Model and conventions

I want the rates at which the flux in a resistively shunted SQUID hops between two neighbouring fluxoid wells. The loop has inductance L and one junction of critical current I_c, with a resistance R across the junction. With Φ₀ = h/(2e) and an applied flux Φ_x, the total flux Φ moves in the potential

U(Φ) = (Φ − Φ_x)²/(2L) − (I_cΦ₀/2π) cos(2πΦ/Φ₀).

I put b = 2πLI_c/Φ₀ and take b > 1. At Φ_x = Φ₀/2 two degenerate minima lie at (Φ₀ ± δΦ)/2, where δΦ = φ₀Φ₀/π and φ₀ is the root of φ₀ = b sin φ₀ between 0 and π. I call the well of smaller flux A and the other B. Raising Φ_x by δΦ_x lowers B relative to A by ε = δΦ δΦ_x/L, to first order in δΦ_x.

I keep one state in each well, give Φ the value of the minimum in that state, and couple the two states by a matrix element −ħΔ/2. Thus Δ is an angular frequency and ε is an energy. The shunt has temperature T, and β = 1/(k_BT).

I represent the shunt by many series LC branches in parallel. Branch j has the energy q_j²/(2C_j) + (Φ_j − Φ)²/(2L_j) and the frequency ω_j = 1/√(L_jC_j). For ω > 0 the real part of their admittance is (π/2) Σ_j δ(ω − ω_j)/L_j, and I choose it to equal exp(−ω/ω_c)/R, with a cutoff frequency ω_c. A hop moves the equilibrium of every branch by δΦ. I define a dimensionless displacement λ_j by λ_j²ħω_j = δΦ²/(2L_j), which gives the Ohmic spectrum

Σ_j λ_j² δ(ω − ω_j) = (2α/ω) exp(−ω/ω_c),   α = δΦ²/(2πħR).   (1)

With lowering operators a_j referred to the equilibrium in well A, I have the spin-boson Hamiltonian

H = H_A |A⟩⟨A| + H_B |B⟩⟨B| − (ħΔ/2)(|A⟩⟨B| + |B⟩⟨A|),   (2)

H_A = Σ_j ħω_j a_j†a_j,   H_B = D†H_A D − ε,   D = exp[Σ_j λ_j(a_j† − a_j)].

The operator D shifts each mode: D†a_jD = a_j + λ_j. I write k₊ for the rate from A to B, which is downhill when ε > 0, and k₋ for the reverse rate. Exchanging the wells reverses ε and all λ_j, and the signs of the λ_j can be absorbed in the a_j, so k₋(ε) = k₊(−ε).

Two dimensionless variables will recur:

κ = 1/(βħω_c),   x = βε/(2π).

The result to be derived, to second order in Δ and for κ → 0 at fixed x and α > 0, is

k± = (Δ²/4ω_c) (βħω_c/2π)^(1−2α) exp(±βε/2) |Γ(α + iβε/2π)|²/Γ(2α).   (3)

Route 1: the bath correlation function in time

I start in well A with the bath in the thermal state of H_A. To first order in Δ, the operator that carries the bath along with a transfer to B by time t is

(iΔ/2) ∫₀ᵗ dt₁ exp[−iH_B(t − t₁)/ħ] exp(−iH_A t₁/ħ).

I multiply it from the left by its adjoint, whose time variable I call t₂, and take the thermal average. The thermal state commutes with H_A, so the integrand depends on τ = t₂ − t₁ alone. The probability of being in B is

w_B(t) = (Δ²/4) ∫₀ᵗ dt₁ ∫₀ᵗ dt₂ exp(iετ/ħ) C(τ),

where C(τ) = ⟨D†(τ)D⟩ and D(τ) evolves under H_A. Its time derivative is a single integral over −t < τ < t. Once t exceeds the decay time of C, this derivative is the constant

k₊ = (Δ²/4) ∫ dτ exp(iετ/ħ) C(τ).   (4)

Integrals without stated limits run over the whole real line.

The modes are independent, so C is a product of one factor per mode. For one mode I write D[γ] = exp(γa† − γ*a). The Baker–Campbell–Hausdorff formula gives D[γ]D[γ′] = exp(i Im γγ′*) D[γ + γ′]. The thermal state is Gaussian, so ⟨D[γ]⟩ = exp[−|γ|²(n̄ + 1/2)], with n̄ = 1/(exp(βħω) − 1). Here γ = −λ exp(iωτ) and γ′ = λ. The phase is therefore −λ² sin ωτ, and |γ + γ′|² = 2λ²(1 − cos ωτ). Multiplying the factors and using (1), I find C = exp(−Q) with

Q(τ) = 2α ∫₀^∞ (dω/ω) exp(−ω/ω_c) [coth(βħω/2)(1 − cos ωτ) + i sin ωτ].   (5)

To do this integral I expand coth(βħω/2) = 1 + 2 Σ exp(−nβħω), with n = 1, 2, …, and use

∫₀^∞ (dω/ω) exp(−ωτ₀) [1 − exp(−iωτ)] = ln(1 + iτ/τ₀),   τ₀ > 0.

The leading 1 of the expansion combines with the sine to give this integral with τ₀ = 1/ω_c. Each further term gives twice its real part, with τ₀ = 1/ω_c + nβħ. In the scaled time u = τ/(βħ),

Q = 2α { ln(1 + iu/κ) + Σ_n ln[1 + u²/(n + κ)²] }.

By the Weierstrass product for the gamma function, the product of the factors 1 + u²/(n + κ)² equals Γ(1 + κ)²/[Γ(1 + κ + iu)Γ(1 + κ − iu)]. With Γ(1 + κ + iu) = (κ + iu)Γ(κ + iu) I obtain

C = [κ Γ(κ + iu) Γ(1 + κ − iu)/Γ(1 + κ)²]^(2α).   (6)

Stirling's formula shows that |C| falls as exp(−2πα|u|) times a power of |u|. Hence (4) converges for every α > 0 and T > 0, and the memory time of the bath is

t_m = βħ/(2πα).

I cannot yet let κ go to zero inside the gamma functions, because the pole at u = iκ would reach the path of integration. The bracket in (6) has neither poles nor zeros in the strip −1 − κ < Im u < κ, so its power, with the branch fixed by C = 1 at u = 0, is analytic there. It also decays at both ends of the strip. By Cauchy's theorem I may move the path to u = s − i/2, with s real. On that line the two gamma functions are complex conjugates, and exp(iβεu) = exp(πx) exp(2πixs). Then

k₊ = (Δ²βħ/4) exp(πx) ∫ ds exp(2πixs) [κ |Γ(1/2 + κ + is)|²/Γ(1 + κ)²]^(2α).   (7)

The bracket is even in s, so the integral is even in x. This gives detailed balance, k₊/k₋ = exp(βε), at any cutoff.

On the new path I take out the factor κ^(2α) and let κ → 0 in what remains. The exponential decay in s supplies the bound needed for dominated convergence. The reflection formula |Γ(1/2 + is)|² = π/cosh πs turns (7) into

k₊ = (Δ²βħ/4) exp(πx) (πκ)^(2α) ∫ ds exp(2πixs) (cosh πs)^(−2α).   (8)

I substitute v = exp(2πs), so that cosh πs = (1 + v)/(2√v) and ds = dv/(2πv). The integral becomes Euler's beta integral:

(4^α/2π) ∫₀^∞ dv v^(α+ix−1) (1 + v)^(−2α) = (4^α/2π) |Γ(α + ix)|²/Γ(2α).

Since βħ/(2π) = 1/(2πκω_c), the factors collect to

k₊ = (Δ²/4ω_c) (2πκ)^(2α−1) exp(πx) |Γ(α + ix)|²/Γ(2α).

This is (3) for k₊, and reversing x gives k₋.

Route 2: a balance equation for the energy given to the bath

Now I work with stationary states and use none of (4) to (8). The eigenstates of H_A are number states |n⟩, and those of H_B are the displaced states D†|l⟩, so their overlaps are ⟨l|D|n⟩. For a continuum of final states and to second order in Δ, Fermi's golden rule gives

k± = (2π/ħ)(ħΔ/2)² P(±ε).   (9)

Here P(E) is the probability density for the bath to gain the excitation energy E, with initial states weighted thermally and final states weighted by the squared overlap. Because D is unitary, P integrates to 1. I shall find an equation for P and solve it.

One mode. I put d(l,n) = ⟨l|D|n⟩, which is real and is taken as zero when an index is negative. The thermal weights are ρ_n = (1 − r)rⁿ, with r = exp(−βħω). The probability of a net gain of m quanta is

P_m = Σ_n ρ_n d(n + m,n)².

The commutators [a,D] = [a†,D] = λD imply [a†a,D] = λ(a†D + Da). The matrix elements of these three relations are

√l d(l,n) = √n d(l − 1,n − 1) + λ d(l − 1,n),

√(n + 1) d(l,n + 1) = √l d(l − 1,n) − λ d(l,n),

(l − n) d(l,n) = λ [√l d(l − 1,n) + √n d(l,n − 1)].

With l = n + m, I introduce two auxiliary sums,

X_m = Σ_n ρ_n √l d(l,n) d(l − 1,n),   Y_m = Σ_n ρ_n √n d(l,n) d(l,n − 1).

I multiply the first relation by ρ_n d(l − 1,n) and the other two by ρ_n d(l,n), and sum over n. In the second I shift n by one and use ρ_(n+1) = rρ_n. The three results are

X_m = Y_(m−1) + λP_(m−1),   Y_(m−1) = r(X_m − λP_m),   mP_m = λ(X_m + Y_m).

The first two give X_m = λ(P_(m−1) − rP_m)/(1 − r) and Y_m = λr(P_m − P_(m+1))/(1 − r). In their sum P_m cancels. With n̄ = r/(1 − r), the third becomes

mP_m = λ² [(n̄ + 1) P_(m−1) − n̄ P_(m+1)].   (10)

Transposing D reverses λ, which changes d by the sign (−1)^(l−n), so d(l,n)² = d(n,l)². It follows that P_(−m) = r^m P_m.

All modes. The total gain is E = Σ_j m_jħω_j, and the m_j are independent. In the product E P(E) I replace E by this sum and apply (10) to each m_j in turn. Lowering or raising m_j by one shifts the argument of P by ħω_j. With (1) and W = ħω,

E P(E) = 2α ∫₀^∞ dW exp(−W/ħω_c) [(n̄ + 1) P(E − W) − n̄ P(E + W)],   (11)

where n̄ = 1/(exp(βW) − 1). The symmetry of the single modes carries over as P(−E) = exp(−βE) P(E).

The thermal scale. In this route x stands for βE/(2π), which agrees with its earlier meaning at E = ε. I write P = exp(πx) p(x), so that p is even, and put y = βW/(2π). Both (n̄ + 1) exp(−πy) and n̄ exp(πy) equal 1/(2 sinh πy). The cutoff factor is exp(−2πκy), and it tends to 1 as κ → 0. Equation (11) becomes

x p(x) = α ∫₀^∞ dy [p(x − y) − p(x + y)]/sinh πy = α ⨍ dy p(y)/sinh π(x − y),   (12)

where ⨍ is the principal value over the real line. I seek a solution that is bounded and has a bounded, continuous derivative. For such a p the function

F(z) = ∫ dy p(y)/sinh π(z − y)

is analytic and bounded in the strip 0 < Im z < 1, and continuous up to its edges. The Sokhotski–Plemelj formula gives its edge values, with sinh π(z + i) = −sinh πz used on the upper edge. Replacing the principal value by xp/α from (12), I get

F(x) = (x − iα) p(x)/α,   F(x + i) = −(x + iα) p(x)/α.

I compare F with G(z) = Γ(α + 1 + iz) Γ(α − iz). Both arguments have positive real part throughout the closed strip, so G has no poles or zeros there. With g(x) = |Γ(α + ix)|², the recurrence of the gamma function gives

G(x) = i(x − iα) g(x),   G(x + i) = −i(x + iα) g(x).

The ratio F/G therefore has the same value, p/(iαg), on both edges. By Morera's theorem it continues to an entire function of period i, which is a single-valued analytic function of ζ = exp(2πz) for ζ ≠ 0.

Stirling's formula gives |G| ≈ 2π|Re z|^(2α) exp(−π|Re z|) at the ends of the strip. Since F is bounded, F/G grows no faster than |ζ|^(1/2) at large ζ and |ζ|^(−1/2) at small ζ. Cauchy's estimates then make every Laurent coefficient vanish except the constant one. Thus p is a constant multiple of g:

P(E) = N exp(πx) |Γ(α + ix)|².   (13)

The cutoff scale. Equation (12) is homogeneous and leaves N open. To fix N, I go to energies of order ħω_c, where n̄ drops out as κ → 0. What remains of (11) is the equation for T = 0, whose solution P₀ vanishes for E < 0 because the bath has no energy to give. Writing P₀ = exp(−E/ħω_c) f(E), I get E f(E) = 2α ∫₀^E f(W) dW. Differentiation gives Ef′ = (2α − 1)f, so f is proportional to E^(2α−1). Normalised to 1,

P₀(E) = E^(2α−1) exp(−E/ħω_c)/[Γ(2α)(ħω_c)^(2α)],   E > 0.   (14)

Matching. In the range 1 ≪ x ≪ 1/κ, I expand the terms of (11) that contain n̄ to first order in W. I regard P as a function of x and use ∫₀^∞ y dy/(exp(2πy) − 1) = 1/24. One differentiation then gives

xP′ = (2α − 1)P − (α/6)P″.

Its power-law solution is proportional to x^(2α−1) [1 + α(α − 1)(2α − 1)/(6x²) + …]. The thermal correction dies away as 1/x², so the amplitude of the power law must be that of (14).

In this range (14) reads (2πκx)^(2α−1)/[ħω_cΓ(2α)], while Stirling's formula reduces (13) to 2πN x^(2α−1). Equating them,

N = (2πκ)^(2α−1)/[2πħω_cΓ(2α)].

The region where |E| is of order k_BT then carries a weight of order Nk_BT, proportional to κ^(2α). This vanishes in the limit, consistently with my normalising (14) by itself. Inserting (13) in (9) gives

k± = (πħΔ²/2) N exp(±πx) |Γ(α + ix)|² = (Δ²/4ω_c)(2πκ)^(2α−1) exp(±πx) |Γ(α + ix)|²/Γ(2α),

which is (3) again.

Three limits and a model SQUID

At zero bias the two rates have the common value

k₀ = (Δ²/4ω_c) (2πk_BT/ħω_c)^(2α−1) Γ(α)²/Γ(2α).   (15)

It goes as T^(2α−1): warming slows the hopping for α < 1/2 and speeds it for α > 1/2.

For T → 0 at fixed 0 < ε ≪ ħω_c, Stirling's formula applied to (3) gives k₋ → 0 and

k₊ = [πΔ²/(2ω_cΓ(2α))] (ε/ħω_c)^(2α−1).

At α = 1/2 the reflection formula gives

k± = (πΔ²/2ω_c)/[1 + exp(∓βε)].

The sum k₊ + k₋ is then independent of both temperature and bias, and at zero bias each rate is πΔ²/(4ω_c) at every T in the range of (3).

For a model SQUID I assume L = 200 pH, b = 1.5, Δ = 5 × 10⁷ s⁻¹ and ω_c = 2 × 10¹¹ s⁻¹, and three assumed values of the shunt resistance, listed below. The wells are δΦ = 0.476 Φ₀ apart, and α = 1/2 falls at R = 2930 Ω. I evaluate (15) at T₁ = 20 mK, where κ = 0.0131, and at T₂ = 40 mK. I also evaluate (3) at T₁ with a flux offset δΦ_x = 0.0001 Φ₀, for which βε = 3.69.

R = 5000 Ω, α = 0.293: k₀(T₁) = 5.45 × 10⁴ s⁻¹, k₀(T₂) = 4.09 × 10⁴ s⁻¹, biased k₊ = 4.73 × 10⁴ s⁻¹.

R = 2000 Ω, α = 0.731: k₀(T₁) = 1740 s⁻¹, k₀(T₂) = 2390 s⁻¹, biased k₊ = 5150 s⁻¹.

R = 1000 Ω, α = 1.46: k₀(T₁) = 10.7 s⁻¹, k₀(T₂) = 40.6 s⁻¹, biased k₊ = 49.0 s⁻¹.

The model's zero-bias rate falls on warming for the first shunt and rises for the other two.

With growing bias the downhill rate leaves its thermal value k₀ and approaches the power law ε^(2α−1), which falls for the first shunt, where α < 1/2, and rises for the other two. The figure shows k₊ from (3) against βε at T₁ = 20 mK for R = 5000, 2000 and 1000 Ω, each with its T → 0 law at the same ε. That law takes over once ε exceeds several k_BT.

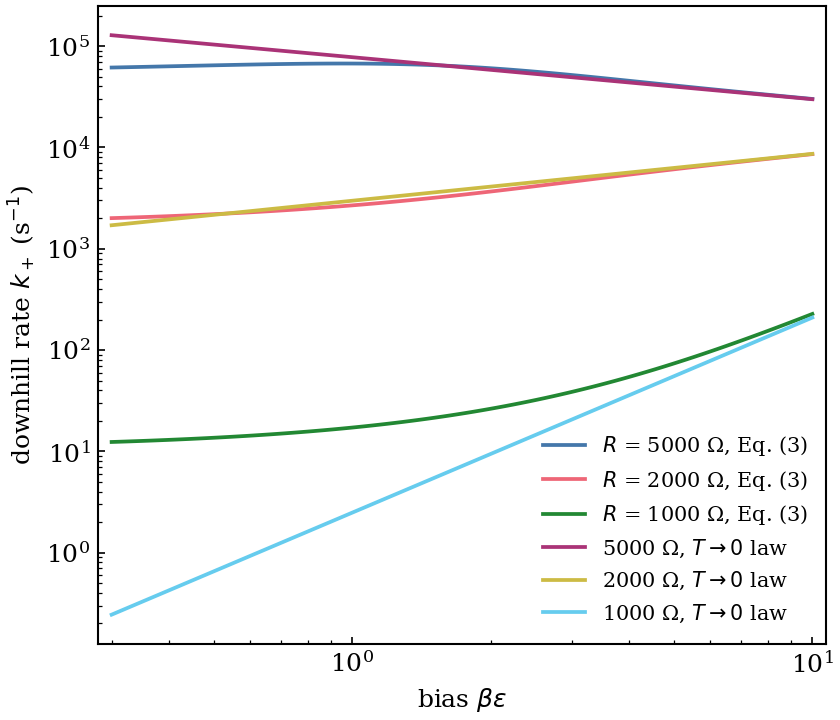

What each route assumes

Both routes start from (1) and (2): one state per well, a fixed separation δΦ, a constant tunnelling element, and a linear shunt with an exponential cutoff. Both take the bath to be in equilibrium with the occupied well before a hop. Both stop at second order in Δ, so their agreement says nothing about higher orders. Both take κ → 0 at fixed x and α, which means that k_BT and |ε| are small compared with ħω_c. In that limit Δ and ω_c enter through the single combination Δ²/ω_c^(2α).

Route 1 uses the harmonic bath through the Gaussian average that leads to (5). To read a rate from w_B(t) it assumes a window t_m ≪ t ≪ 1/(k₊ + k₋), in which C has decayed while the populations have hardly changed. At zero bias the window exists when

2k₀t_m = (Δ/ω_c)² (2πκ)^(2α−2) Γ(α)²/[2αΓ(2α)] ≪ 1.   (16)

The left side goes as T^(2α−2). For α < 1 the condition therefore sets a lower limit on the temperature at which I may use (15), while for α > 1 cooling strengthens the inequality. For the three model shunts at T₁, in the order listed, the left side is 2.3 × 10⁻⁵, 2.9 × 10⁻⁷ and 8.9 × 10⁻¹⁰, so the condition is met.

The shift of the path and the limit κ → 0 need no further premise, because they follow from the explicit form (6). Route 1 also supplies the rate (7) at finite cutoff, with which I can measure the effect of that limit. At zero bias and T₁ the ratio of (7) to (15) is 0.995, 0.967 and 0.919 for the three shunts.

Route 2 takes the golden rule as its starting point, so the existence of a constant rate is a premise there, and I rely on route 1 for condition (16). It uses the harmonic bath through the ladder commutators and the geometric weights ρ_n, which lead to (10). It adds two premises of its own. The first is that the limiting p is bounded and has a bounded, continuous derivative, which makes the solution of (12) unique up to a factor. The second is that (13) and (14) describe the same function in the overlap k_BT ≪ E ≪ ħω_c, which fixes that factor. Under these premises the dependence on bias follows from (12), which contains no cutoff, and ω_c enters through the normalisation of P. 